If you know the ionization of a molecule as "remove an electron, let the remaining orbitals relax", you know corner A of the map below. The molecule is N₂ at a fixed bond length of 2.07 bohr, treated with Hartree–Fock plus a second-order self-energy $\Sigma_{kk}$, the correction to orbital level $\varepsilon_k$. Corner D is the full second-order result. Between the corners, two correlation terms are scaled by hand. These intermediate settings are models, not states of the molecule.

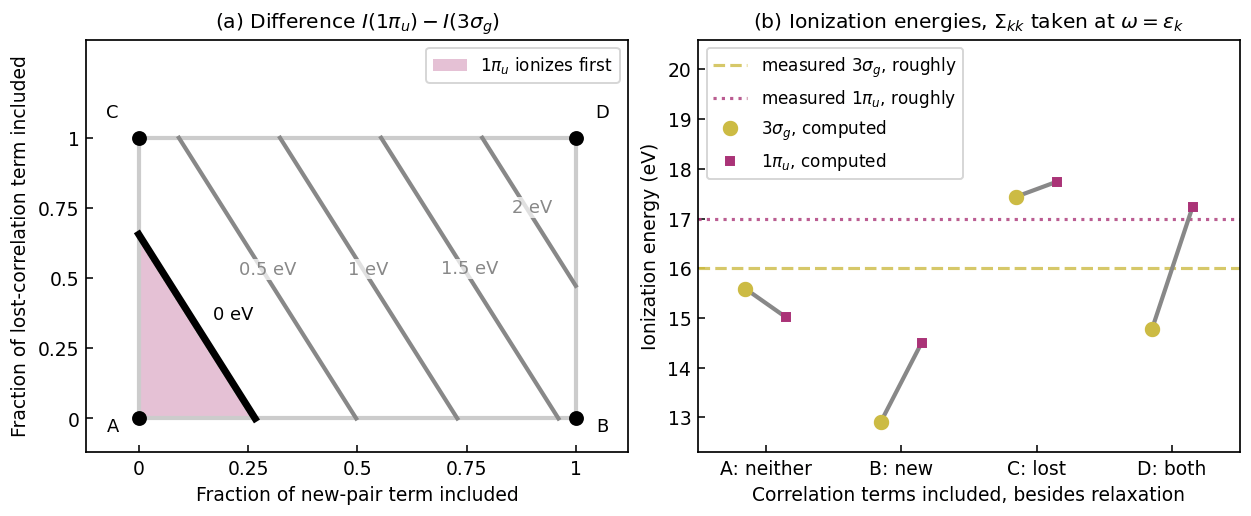

Relaxation carries over unchanged from A to every other point. What changes is the pair correlation. Ionization destroys pairs that involved the departing electron, which makes removal more costly. The hole also allows new pair excitations that fill it, which here makes removal cheaper.

In panel (b), compare A with B, then A with C. The new-pair term lowers both energies, but $3\sigma_g$ much more. The lost-correlation term raises both, but $1\pi_u$ more. The two terms therefore compete over the positions of the bands and cooperate over their order. Either one alone, at full strength, takes the molecule out of the shaded region.

The setting to choose depends on the purpose.

**To assign the bands without fitting, take D.** It lies well away from the black line, so moderate errors in either term leave the order intact. The spacing is less secure: the grey connector at D rises by about 2.5 eV, while the measured lines are about 1 eV apart.

**To place both N₂ bands near their measured energies, scale the terms.** The spacing restricts you to the 1 eV line in panel (a), and the absolute energy of $3\sigma_g$ selects a point on it. Both terms enter linearly, so the corners are enough:

- At full strength, the new-pair term lowers $3\sigma_g$ by about 2.7 eV (A to B).
- The upper end of the 1 eV line, at a new-pair fraction near 0.32, gives $17.4-0.32\times2.7\approx16.5$ eV.
- The lower end, near 0.73, gives $15.6-0.73\times2.7\approx13.6$ eV.

The target of 16 eV lies $0.5/2.9\approx0.17$ of the way down, at a lost-correlation fraction of about 0.8. Follow the 1 eV line to that height and read off the new-pair fraction below it. That pair of fractions is your setting, and $1\pi_u$ then falls near 17 eV automatically.

The setting keeps most of the lost-correlation term but cuts the new-pair term far more strongly. It also belongs to this recipe, with $\Sigma_{kk}$ taken at the uncorrected level, $\omega=\varepsilon_k$. Solving for the corrected level instead already moves $3\sigma_g$ at D up by about 0.3 eV. Two fractions fitted to two rough energies can reproduce this spectrum, but they give no reason to use the same scaling for another molecule.